# H and D in a Pd octahedral site: matrix elements of $r^2$ from the radial algebra

## Problem

I model a hydrogen atom in an octahedral site of fcc Pd as one nonrelativistic particle in an isotropic harmonic well,

$$\hat H=\frac{p^2}{2m}+\frac{\kappa r^2}{2},\qquad \omega=\sqrt{\frac{\kappa}{m}},\qquad b^2=\frac{\hbar}{m\omega}=\frac{\hbar\omega}{\kappa}.$$

My premises are that the host atoms stay fixed and that both isotopes feel the same spring constant $\kappa$. For H I take an assumed vibrational quantum $\hbar\omega_{\rm H}$ = 70 meV, so all numerical results belong to this model well. The masses are $m_{\rm H}$ = 1.00783 amu and $m_{\rm D}$ = 2.01410 amu.

1. Derive the matrix elements of $r^2$ in $d$ dimensions from the radial algebra.
2. For $d=3$, find the frequency change from H to D and the lowest matrix elements of both isotopes.
3. Expand the D ground state in H eigenstates, and recover its mean square radius from the H matrix elements.
4. Find both mean square displacements at $T$ = 300 K.

## Solution

### 1. Algebra and matrix elements

I take $d\ge2$ and set $\mathbf x=\mathbf r/b$ and $\mathbf a=(\mathbf x+\nabla)/\sqrt2$, with $\nabla$ acting on $\mathbf x$. Then $[a_i,a_j^\dagger]=\delta_{ij}$ and $\hat H=\hbar\omega(N+d/2)$, where $N=\mathbf a^\dagger\cdot\mathbf a$. I define

$$K_0=\frac{\hat H}{2\hbar\omega},\qquad K_+=\tfrac12\,\mathbf a^\dagger\cdot\mathbf a^\dagger,\qquad K_-=\tfrac12\,\mathbf a\cdot\mathbf a .$$

The operators $K_\pm$ change $N$ by $\pm2$. From $[a_i,\mathbf a^\dagger\cdot\mathbf a^\dagger]=2a_i^\dagger$ I get $[\mathbf a\cdot\mathbf a,\mathbf a^\dagger\cdot\mathbf a^\dagger]=4N+2d$. Hence

$$[K_0,K_\pm]=\pm K_\pm,\qquad [K_-,K_+]=2K_0 ,$$

which is the algebra su(1,1), isomorphic to sp(2,R). The generators are rotational scalars, so they preserve the angular momentum $l$ and the angular function, whose labels I suppress. Squaring $\mathbf r=b(\mathbf a+\mathbf a^\dagger)/\sqrt2$ gives

$$r^2=b^2\,(2K_0+K_++K_-).\tag{1}$$

**Lowest state.** Let $P$ be a homogeneous polynomial of degree $l$ with $\nabla^2P=0$. On $Pe^{-x^2/2}$, the operator $K_-$ replaces $P$ by $\nabla^2P/4=0$, and $N$ replaces it by $\mathbf x\cdot\nabla P-\nabla^2P/2=lP$. This function is therefore the bottom $|0\,l\rangle$ of a ladder. Its $K_0$ eigenvalue is the Bargmann index

$$k=\tfrac12\left(l+\frac d2\right).$$

After $n$ applications of $K_+$ the eigenvalue is $k+n$, so $E_{nl}=\hbar\omega(2n+l+d/2)$.

**Norms.** For normalised states I write $\lambda_n^2=\langle n\,l|K_-K_+|n\,l\rangle$. The commutator gives $\lambda_n^2=\lambda_{n-1}^2+2(k+n)$ with $\lambda_{-1}=0$, and summing yields

$$\lambda_n^2=(n+1)(n+2k).$$

**Phases.** I choose every radial function positive just outside the origin, and $\lambda_n>0$. Using $K_0=(x^2-\nabla^2)/4$ to eliminate the Laplacian from $K_+$, I find

$$K_+=\frac{x^2}{2}-\frac x2\frac{\partial}{\partial x}-\frac d4-K_0 .$$

Each application raises by one the degree of the polynomial in $x^2$ that multiplies $Pe^{-x^2/2}$, so the ladder spans the radial functions of this $l$. Acting on $|n\,l\rangle$, it multiplies the leading small-$x$ term, proportional to $x^l$, by $-(l/2+d/4+k+n)=-(n+2k)$. This factor is negative, so my convention requires

$$K_+|n\,l\rangle=-\lambda_n|n+1\,l\rangle,\qquad K_-|n\,l\rangle=-\lambda_{n-1}|n-1\,l\rangle .$$

Inserting these into (1) gives

$$\boxed{\begin{aligned}\langle n\,l|r^2|n\,l\rangle&=b^2\left(2n+l+\frac d2\right),\\ \langle n+1\,l|r^2|n\,l\rangle&=-b^2\sqrt{(n+1)\left(n+l+\frac d2\right)}.\end{aligned}}\tag{2}$$

The matrix is real and symmetric, and its elements with $|n'-n|>1$ vanish.

### 2. The frequency change

I define $s=\sqrt{m_{\rm H}/m_{\rm D}}$ = 0.7074. At fixed $\kappa$,

$$\omega_{\rm D}=s\,\omega_{\rm H},\qquad b_{\rm D}^2=s\,b_{\rm H}^2 .$$

The length scale and the spring constant are

$b_{\rm H}^2=(\hbar^2/m_{\rm H})/\hbar\omega_{\rm H}$ = (4.148 meV Å²)/(70 meV) = 0.0593 Å²,

$\kappa=\hbar\omega_{\rm H}/b_{\rm H}^2$ = 1.18 eV/Å² = 18.9 N/m.

With $d=3$, the level formula and (2) give:

| Quantity | Formula | H | D |
|---|---|---|---|
| Vibrational quantum (meV) | $\hbar\omega$ | 70.0 | 49.5 |
| Zero-point energy (meV) | $\tfrac32\hbar\omega$ | 105.0 | 74.3 |
| $\langle0\,0\vert r^2\vert0\,0\rangle$ (Å²) | $\tfrac32b^2$ | 0.0889 | 0.0629 |
| $\langle0\,1\vert r^2\vert0\,1\rangle$ (Å²) | $\tfrac52b^2$ | 0.148 | 0.105 |
| $\langle1\,0\vert r^2\vert0\,0\rangle$ (Å²) | $-\sqrt{3/2}\,b^2$ | −0.0726 | −0.0513 |
| Ground-state rms radius (Å) | $\sqrt{3/2}\,b$ | 0.298 | 0.251 |

Replacing H by D lowers the frequency by 29.3 % and the zero-point energy by 30.7 meV.

### 3. The D ground state in the H basis

From here on the kets and generators are those of H. The kinetic term of D is $s^2$ times that of H and the potential is the same, so

$$\hat H_{\rm D}=s^2\hat H_{\rm H}+(1-s^2)\frac{\kappa r^2}{2}.$$

With (1) and $\kappa b_{\rm H}^2=\hbar\omega_{\rm H}$ this becomes

$$\frac{\hat H_{\rm D}}{\hbar\omega_{\rm H}}=(1+s^2)K_0+\frac{1-s^2}{2}\,(K_++K_-).$$

An eigenvector $\sum_n c_n|n\,l\rangle$ of energy $E$ therefore obeys

$$(1+s^2)(n+k)\,c_n-\frac{1-s^2}{2}\left(\lambda_nc_{n+1}+\lambda_{n-1}c_{n-1}\right)=\frac{E}{\hbar\omega_{\rm H}}\,c_n .$$

I try

$$c_n=c_0\,t^n\sqrt{\frac{\Gamma(n+2k)}{n!\,\Gamma(2k)}},$$

for which $\lambda_nc_{n+1}=t(n+2k)c_n$ and $\lambda_{n-1}c_{n-1}=(n/t)c_n$. The terms proportional to $n$ cancel if $(1-s^2)(t+1/t)=2(1+s^2)$. The normalisable solution has $|t|<1$:

$t=\dfrac{1-s}{1+s}$ = 0.1714.

The remaining terms give

$$E=\hbar\omega_{\rm H}\,k\left[1+s^2-(1-s^2)t\right]=2ks\,\hbar\omega_{\rm H}=\hbar\omega_{\rm D}\left(l+\frac d2\right).$$

By part 1 this is the lowest D level of the given $l$. The binomial series and its derivative with respect to $t^2$ fix the normalisation and the mean radial quantum number:

$$c_0^2=(1-t^2)^{2k},\qquad \bar n=\sum_n n\,c_n^2=\frac{2k\,t^2}{1-t^2}.$$

For the ground state in three dimensions, $2k=3/2$. The weights of the H states $n=0,1,2$ are then

- $c_0^2=(1-t^2)^{3/2}$ = 95.6 %,
- $c_1^2=\tfrac32t^2c_0^2$ = 4.21 %,
- $c_2^2=\tfrac{15}{8}t^4c_0^2$ = 0.155 %.

To obtain the mean square radius I sum (2) over this state. The diagonal elements contribute

$$S_{\rm diag}=2b_{\rm H}^2(\bar n+k)=2k\,b_{\rm H}^2\,\frac{1+t^2}{1-t^2},$$

and the off-diagonal elements contribute

$$S_{\rm off}=-2b_{\rm H}^2\sum_n\lambda_nc_nc_{n+1}=-2b_{\rm H}^2\,t\,(\bar n+2k)=-2k\,b_{\rm H}^2\,\frac{2t}{1-t^2}.$$

Their sum is $2k\,b_{\rm H}^2(1-t)/(1+t)=2k\,b_{\rm D}^2$, as (2) requires when applied directly to D. In numbers,

$\langle r^2\rangle_{\rm D}$ = 0.0943 Å² − 0.0314 Å² = 0.0629 Å².

The diagonal part exceeds the H ground-state value of 0.0889 Å², so the contraction on going to D comes from the off-diagonal elements. Rephasing the basis by $(-1)^n$ would reverse the signs of both those elements and the products $c_nc_{n+1}$, leaving $S_{\rm off}$ unchanged.

### 4. Thermal mean square displacement

I take each isotope in canonical equilibrium in its own well. The density operator is diagonal in that isotope's energy eigenstates, and the first line of (2) reads $\langle n\,l|r^2|n\,l\rangle=E_{nl}/\kappa$. Thus $\langle r^2\rangle_T=\langle\hat H\rangle_T/\kappa$.

The three Cartesian modes give the partition function $Z=[2\sinh(\beta\hbar\omega/2)]^{-3}$, with $\beta=1/k_BT$. From $\langle\hat H\rangle_T=-\partial\ln Z/\partial\beta$ I obtain

$$\langle r^2\rangle_T=\frac32\,b^2\coth\frac{\hbar\omega}{2k_BT}.$$

At 300 K the thermal energy is $k_BT$ = 25.9 meV, so

- for H, $\langle r^2\rangle_T$ = 0.0889 Å² × 1.143 = 0.102 Å²,
- for D, $\langle r^2\rangle_T$ = 0.0629 Å² × 1.345 = 0.0846 Å².

As $T\to0$ the ratio of the D value to the H value tends to $s$ = 0.707. As $T\to\infty$ both values approach $3k_BT/\kappa$, which contains no mass, and the ratio tends to 1. At 300 K the model's ratio lies between these limits, at 0.833.

The mean square displacement $\langle r^2\rangle_T$ is plotted against temperature for both isotopes in the same well, $\kappa$ = 1.18 eV/Å², together with the classical line $3k_BT/\kappa$. At low temperature the curves level off at the ground-state values, 0.0889 Å² for H and 0.0629 Å² for D. With its smaller vibrational quantum, D leaves its plateau first and lies closer to the classical line, which both curves approach from above.

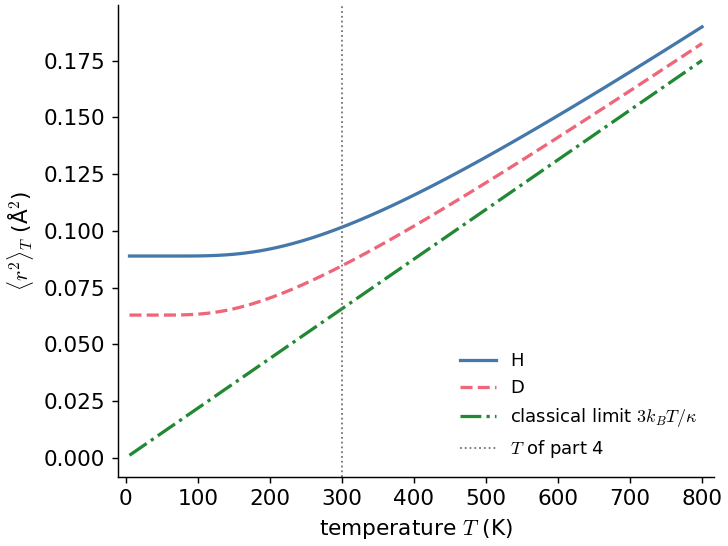

